Appendix A. Spreading resistance of an isothermal disc: the uniform-flux error and its correction

A disc of radius a, held at a uniform temperature on an otherwise insulated half-space of conductivity k, has the spreading resistance R = 1/(4ka). The attempt in section A.2 is wrong: it takes the heat flux through the disc as uniform and arrives at 1/(πka). The flux that keeps the disc isothermal diverges at the rim.

A.1 Premises and conventions

The setting is a solder ball on a thick alumina substrate, reduced to a model by three premises. The substrate is a half-space. The ball holds a circular contact of radius a at one temperature. The rest of the surface exchanges no heat. The resistance R belongs to the substrate: it is taken between the substrate side of the contact and the remote material, and contains no contribution from the ball or the interface.

The contact radius is a = 0.15 mm and the ball delivers a heat flow Q = 0.5 W. The substrate is given an assumed conductivity k = 25 W/(m K), so all temperatures and resistances quoted below are those of the model.

The substrate fills z > 0, where z is the depth below the surface, and r is the distance from the axis of the disc. The conductivity is uniform, isotropic and independent of temperature. Heat flows by Fourier's law, the state is steady, and no heat is generated in the volume. The temperature rise θ(r, z) above the remote substrate then obeys

∇²θ = 0 for z > 0, with θ → 0 far from the disc. (A1)

The surface flux q(r) = −k ∂θ/∂z at z = 0 is counted positive into the substrate. The surface conditions are

θ(r, 0) = θ₀ for r ≤ a, and q(r) = 0 for r > a. (A2)

The heat flow and the resistance are defined by

Q = ∫₀ᵃ q(r) 2πr dr, R = θ₀/Q. (A3)

We require θ to be continuous and the volume integral of |∇θ|² to be finite, which excludes a line source on the rim.

Heat dQ entering at one point of an otherwise insulated surface spreads over hemispheres of area 2πs², where s is the distance from that point. Fourier's law gives the gradient −dQ/(2πks²), and integration inward from infinity gives the rise dQ/(2πks). By superposition, a flux q on the disc produces at a point P the rise

θ(P) = [1/(2πk)] ∫ (q/s) dA, (A4)

where s now runs from the element dA to P. This field satisfies (A1) and leaves the surface outside the disc insulated, whatever the distribution q.

Let w be the difference of two such fields and j = −k ∂w/∂z its surface flux. Green's first identity gives

k ∫ |∇w|² dV = ∫ w j dA, (A5)

with the left integral over the half-space and the right one over its surface. A remote hemisphere contributes nothing, because w falls at least as fast as 1/s and its gradient at least as fast as 1/s².

A.2 The wrong attempt

The following four lines contain a false step, and their result is wrong.

The disc has one temperature, so every part of it is taken to pass the same heat per unit area:

q(r) = q₀ = Q/(πa²) for r < a. (W1)

Put this flux into (A4) and place P at the centre of the disc, where s = r and dA = 2πr dr:

θ(0, 0) = [1/(2πk)] ∫₀ᵃ (q₀/r) 2πr dr = q₀a/k. (W2)

The disc is isothermal, so the value at its centre is taken as the value everywhere on it:

θ₀ = q₀a/k = Q/(πka). (W3)

Division by the heat flow gives

R = 1/(πka) (wrong). (W4)

For the solder ball this wrong answer is 84.9 K/W, with a contact temperature 42.4 K above the remote substrate.

A.3 The symptom

Write θᵤ for the field that (A4) assigns to the uniform flux. The result (W4) has the dimension of a thermal resistance and the scaling 1/(ka), and the flux (W1) integrates to Q. On the axis, s = √(r² + z²), and (A4) gives

θᵤ(0, z) = (q₀/k) [√(a² + z²) − z]. (A6)

At large depth this tends to Q/(2πkz), the field of a point source of the right strength. Dimensions, heat balance and far field therefore all fail to reveal the mistake.

The condition still to be tested is the first half of (A2). Line (W3) asserts that every point of the disc would have given the same temperature as the centre, so we evaluate (A4) at a general point P of the disc, at radius r.

Take plane polar coordinates (s, ψ) centred on P, with ψ measured from the radial direction. The area element s ds dψ cancels the factor 1/s in (A4). The two rays at ψ and ψ + π together form a chord of the disc through P. This chord passes at the distance p = r sin ψ from the centre and has the half-length

b = √(a² − r² sin²ψ).

Let ℓ be the position along the chord, measured from its midpoint. A point of the chord lies at the radius r′ = √(p² + ℓ²), and (A4) becomes

θ(r, 0) = [1/(2πk)] ∫ dψ ∫ q(r′) dℓ, with 0 ≤ ψ ≤ π and −b ≤ ℓ ≤ b. (A7)

The temperature at P is thus proportional to the integral of the flux along a chord, averaged over the directions of the chords through P.

For the uniform flux the inner integral is 2bq₀, and

θᵤ(r, 0) = [2Q/(π²ka)] E(m), with m = r²/a². (A8)

Here E(m) is the complete elliptic integral of the second kind in the parameter convention, that is, the integral of √(1 − m sin²ψ) over ψ from 0 to π/2. Its integrand decreases as m increases, so θᵤ falls steadily from the centre to the rim. With E(0) = π/2 and E(1) = 1,

θᵤ(0, 0) = Q/(πka), θᵤ(a, 0) = 2Q/(π²ka). (A9)

This is the symptom. The rim of the supposedly isothermal disc has a temperature rise that is 2/π of the rise at its centre. For the solder ball the attempt gives 42.4 K at the centre and 27.0 K at the rim, a difference of 15.4 K across a contact whose temperature was stated to be uniform. Had P been placed on the rim in (W2), the same reasoning would have given R = 2/(π²ka), or 54.0 K/W. A resistance defined by (A3) cannot depend on the point chosen to evaluate θ₀.

A.4 The faulty line

The fault is in (W1). A uniform temperature on the disc makes the derivative of θ along the surface vanish there. The flux is the derivative normal to the surface, and (A2) does not prescribe it on the disc. Rotational symmetry makes q independent of azimuth but leaves its dependence on r open.

Once q is prescribed on the whole surface, (A4) fixes the temperature everywhere, and no freedom remains to impose θ = θ₀ on the disc. The attempt prescribes both the flux and the temperature on the same area, and (A9) shows that the two prescriptions are incompatible. Line (W2) is a correct integration for a different problem, the uniformly heated disc. Line (W3) then applies to that problem a property which it does not have.

The chord form (A7) shows why the uniform flux fails. Every chord through the centre has the length 2a, whereas the chords through a point of the rim have the lengths 2a|cos ψ|, with the mean 4a/π. With equal flux everywhere, the shorter chords collect less and the rim stays cooler. To level the temperature, the short chords near the rim must carry a higher flux.

A.5 The mended derivation

The flux is the unknown. It has to be chosen so that the right side of (A7) takes the same value for every r ≤ a. A sufficient condition is that the inner integral be the same for all chords, long or short.

Since b² = a² − p² and r′² = p² + ℓ², every point of a chord satisfies

a² − r′² = b² − ℓ².

This suggests replacing (W1) by

q(r′) = C/√(a² − r′²), (A10)

with a constant C to be determined. Along any chord the flux is then C/√(b² − ℓ²). Its antiderivative is C arcsin(ℓ/b), so that between ℓ = −b and ℓ = b

∫ q dℓ = πC. (A11)

The length of the chord has dropped out. The remaining integral over ψ in (A7) supplies a factor π, and

θ(r, 0) = πC/(2k) for every r ≤ a. (A12)

The disc is now isothermal, with θ₀ = πC/(2k). The heat balance (A3) fixes the constant:

Q = 2πC ∫₀ᵃ r dr/√(a² − r²) = 2πaC.

Hence C = Q/(2πa). Marking the flux and the field of the isothermal disc by the subscript i, we have

qᵢ(r) = Q/[2πa √(a² − r²)], (A13)

θ₀ = Q/(4ka), R = 1/(4ka). (A14)

No second solution exists. If two fields satisfy (A1) and (A2) with the same θ₀, their difference w vanishes on the disc and its flux j vanishes outside the disc. The right side of (A5) is then zero, so w is constant, and the constant is zero because w vanishes at infinity. Equations (A13) and (A14) are therefore the solution under the premises of section A.1.

The divergence of (A13) at the rim is integrable. Integration from a radius r to a gives the share of the heat that enters outside that radius:

f(r) = √(1 − r²/a²). (A15)

This share tends to zero as r approaches a, so the rim itself carries no heat. The uniform flux would give the share 1 − r²/a². The ratio of the two fluxes is

qᵢ/q₀ = a/[2√(a² − r²)]. (A16)

It equals 1/2 at the centre, passes through 1 at r = (√3/2)a, and grows as the inverse square root of the distance from the rim. By (A15), the ring outside r = (√3/2)a, which is a quarter of the contact area, carries half of the heat.

A second derivation, independent of the trial form (A10), also gives the field inside the substrate. Introduce oblate spheroidal coordinates ξ ≥ 0 and 0 ≤ η ≤ 1 by

r = a √[(1 + ξ²)(1 − η²)], z = aξη. (A17)

The surface ξ = 0 is the disc, and the surface η = 0 is the insulated plane around it. The coordinates are orthogonal, and the scale factors for ξ, η and the azimuth are

h₁ = a √[(ξ² + η²)/(1 + ξ²)], h₂ = a √[(ξ² + η²)/(1 − η²)], h₃ = r.

A field that depends on ξ alone is uniform on the disc and sends no heat through the plane η = 0, so it has the form that (A2) requires. Because h₂h₃/h₁ = a(1 + ξ²) is independent of η, Laplace's equation for such a field states that (1 + ξ²) dθ/dξ is constant. The constant follows from the heat crossing a surface of fixed ξ, integrated over η from 0 to 1 and over the azimuth:

Q = −2πka (1 + ξ²) dθ/dξ.

Integration inward from infinity gives

θᵢ = [Q/(2πka)] (π/2 − arctan ξ). (A18)

At ξ = 0 this is Q/(4ka), in agreement with (A14). On the disc h₁ = aη = √(a² − r²), so the flux −(k/h₁) dθᵢ/dξ reproduces (A13).

A.6 Sign and size of the error

At equal Q, the wrong result (W4) exceeds the correct one by the factor

[1/(πka)]/[1/(4ka)] = 4/π, (A19)

an overestimate of 27.3 %. Both k and a cancel, so a larger contact or a better conductor leaves the relative error unchanged.

Averaging the temperature over the disc while keeping (W1) does not remove the error. The area mean of (A8) is its integral over m from 0 to 1. Carrying out the m integration inside the definition of E gives

∫₀¹ √(1 − m sin²ψ) dm = (2/3)(1 − cos³ψ)/sin²ψ = (2/3)[cos ψ + 1/(1 + cos ψ)].

Each of the two terms in the last bracket integrates to 1 over ψ from 0 to π/2. The integral of E(m) is therefore 4/3, and the mean rise is

⟨θᵤ⟩ = 8Q/(3π²ka). (A20)

This is 32/(3π²) times θ₀, still too high by 8.1 %. The quotient ⟨θᵤ⟩/Q is the mean-temperature resistance of the uniformly heated disc, which is a different quantity from (A14).

The signs of these errors follow from the symmetry of (A4). The distance s between two surface elements is the same in both directions, so the integral of one flux times the temperature produced by another is unchanged when the two are exchanged. For the two distributions at hand, with integrals over the disc,

∫ qᵢ θᵤ dA = ∫ q₀ θᵢ dA = Qθ₀. (A21)

The correct rise θ₀ is thus an average of θᵤ with the positive weight qᵢ/Q. It must lie between the extremes (A9): the centre value is too high and the rim value too low. The difference that exposed the mistake is consequently also an upper bound on the error of (W3). The profile (A8) crosses θ₀ where E(m) = π²/8, at r = 0.845 a.

For the mean, apply (A5) to w = θᵤ − θᵢ, whose flux on the disc is j = q₀ − qᵢ. The product wj has four terms. The term q₀θᵤ integrates to Q⟨θᵤ⟩, the term qᵢθᵢ to Qθ₀, and each of the two cross terms to −Qθ₀ by (A21). Hence

Q (⟨θᵤ⟩ − θ₀) = k ∫ |∇(θᵤ − θᵢ)|² dV > 0. (A22)

The error of the mean is positive and is quadratic in the difference between the two fields.

The error also decays with depth. On the axis η = 1 and ξ = z/a, so (A6) and (A18) give

θᵤ(0, z)/θᵢ(0, z) = 2[√(a² + z²) − z]/[a arctan(a/z)]. (A23)

This ratio tends to 4/π at the surface, and its expansion at large depth begins 1 + a²/(12z²). The excess is 5.5 % at z = a and 0.33 % at z = 5a. Agreement with a temperature taken deep in the substrate therefore does not establish that the contact temperature is right.

A.7 The error for the solder ball

Table A1 evaluates (A14), (A9) and (A20) for the model contact of section A.1.

Table A1. Resistance and temperature rise at Q = 0.5 W. The error is relative to the isothermal disc.

Treatment | R (K/W) | Rise (K) | Error (%)
Isothermal disc, correct | 66.7 | 33.3 | 0
Uniform flux, centre value (W4) | 84.9 | 42.4 | +27.3
Uniform flux, area mean | 72.1 | 36.0 | +8.1
Uniform flux, rim value | 54.0 | 27.0 | −18.9

The attempt places the contact 9.1 K too high, and the area mean leaves it 2.7 K too high. Both differences are proportional to Q/(ka).

The uniform flux leaves the centre of the contact too hot and the rim too cool: its rise θᵤ falls from 42.4 K to 27.0 K and crosses the correct θ₀ = 33.3 K at r = 0.845 a. The curves are (A8) and (A14) across the contact, for Q = 0.5 W, a = 0.15 mm and k = 25 W/(m K). The area mean (A20), marked at 36.0 K, lies closer to θ₀ than either extreme but remains above it.

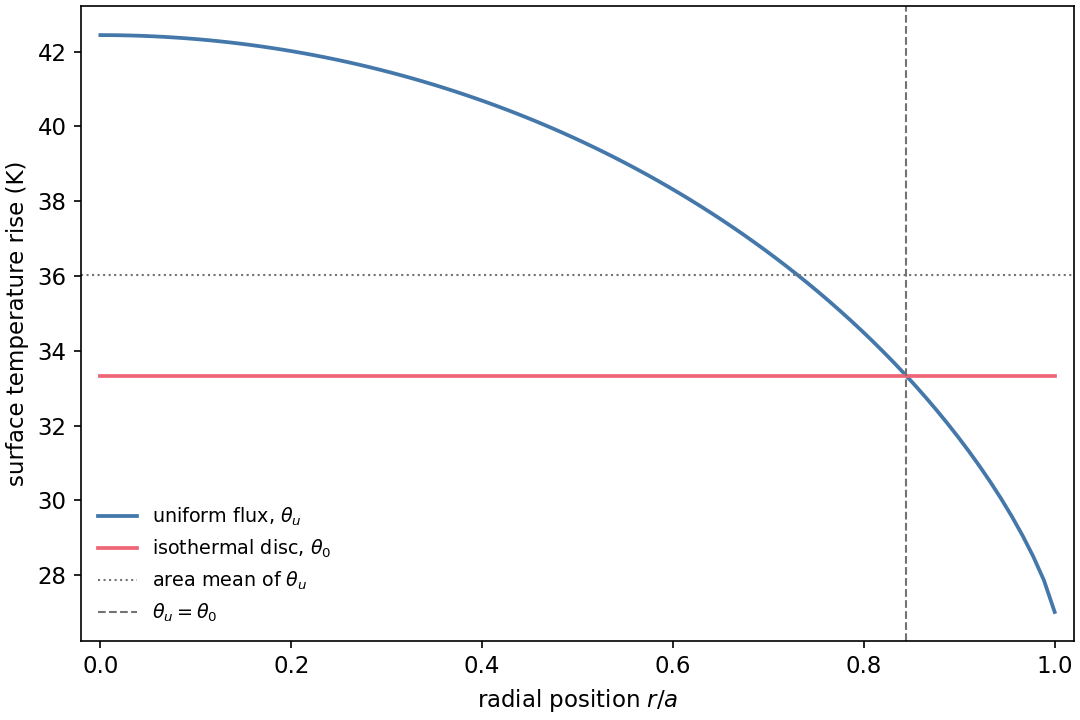

Table A2 sets the two solutions side by side across the contact. The uniform flux is q₀ = 7.07 W/mm² at every radius, and the correct rise is θ₀ = 33.3 K at every radius.

Table A2. The temperature rise (A8) produced by the uniform flux, and the flux (A13) required by the uniform temperature.

r/a | θᵤ (K) | qᵢ (W/mm²)
0 | 42.4 | 3.54
1/2 | 39.6 | 4.08
3/4 | 35.6 | 5.35
9/10 | 31.7 | 8.11
1 | 27.0 | unbounded

By (A15), the outermost ring of the contact, taken with a width of 0.015 mm, carries 43.6 % of the heat, where the attempt assigns it 19.0 %. The attempt thus overstates the temperature of the contact while understating the heat through this ring by more than a factor of 2.

Suppose that the rise at the contact is limited to Δ = 30 K. By (A14) the ball may deliver 4kaΔ = 0.450 W. The wrong formula allows πkaΔ = 0.353 W, which is 21.5 % less. If instead the full 0.5 W must be carried within the same limit, the required contact radius is Q/(4kΔ) = 0.167 mm. The wrong formula demands Q/(πkΔ) = 0.212 mm, and with it a contact area larger by the factor 16/π², or by 62.1 %.

The same factor enters when the relation is used to infer a conductivity. The model contact, carrying 0.5 W, rises by 33.3 K. Interpreted through (W4), this rise gives k = Q/(πaθ₀) = 31.8 W/(m K), too high by the factor 4/π. Interpreted through (A14), it gives k = Q/(4aθ₀) = 25 W/(m K), the value assumed for the substrate.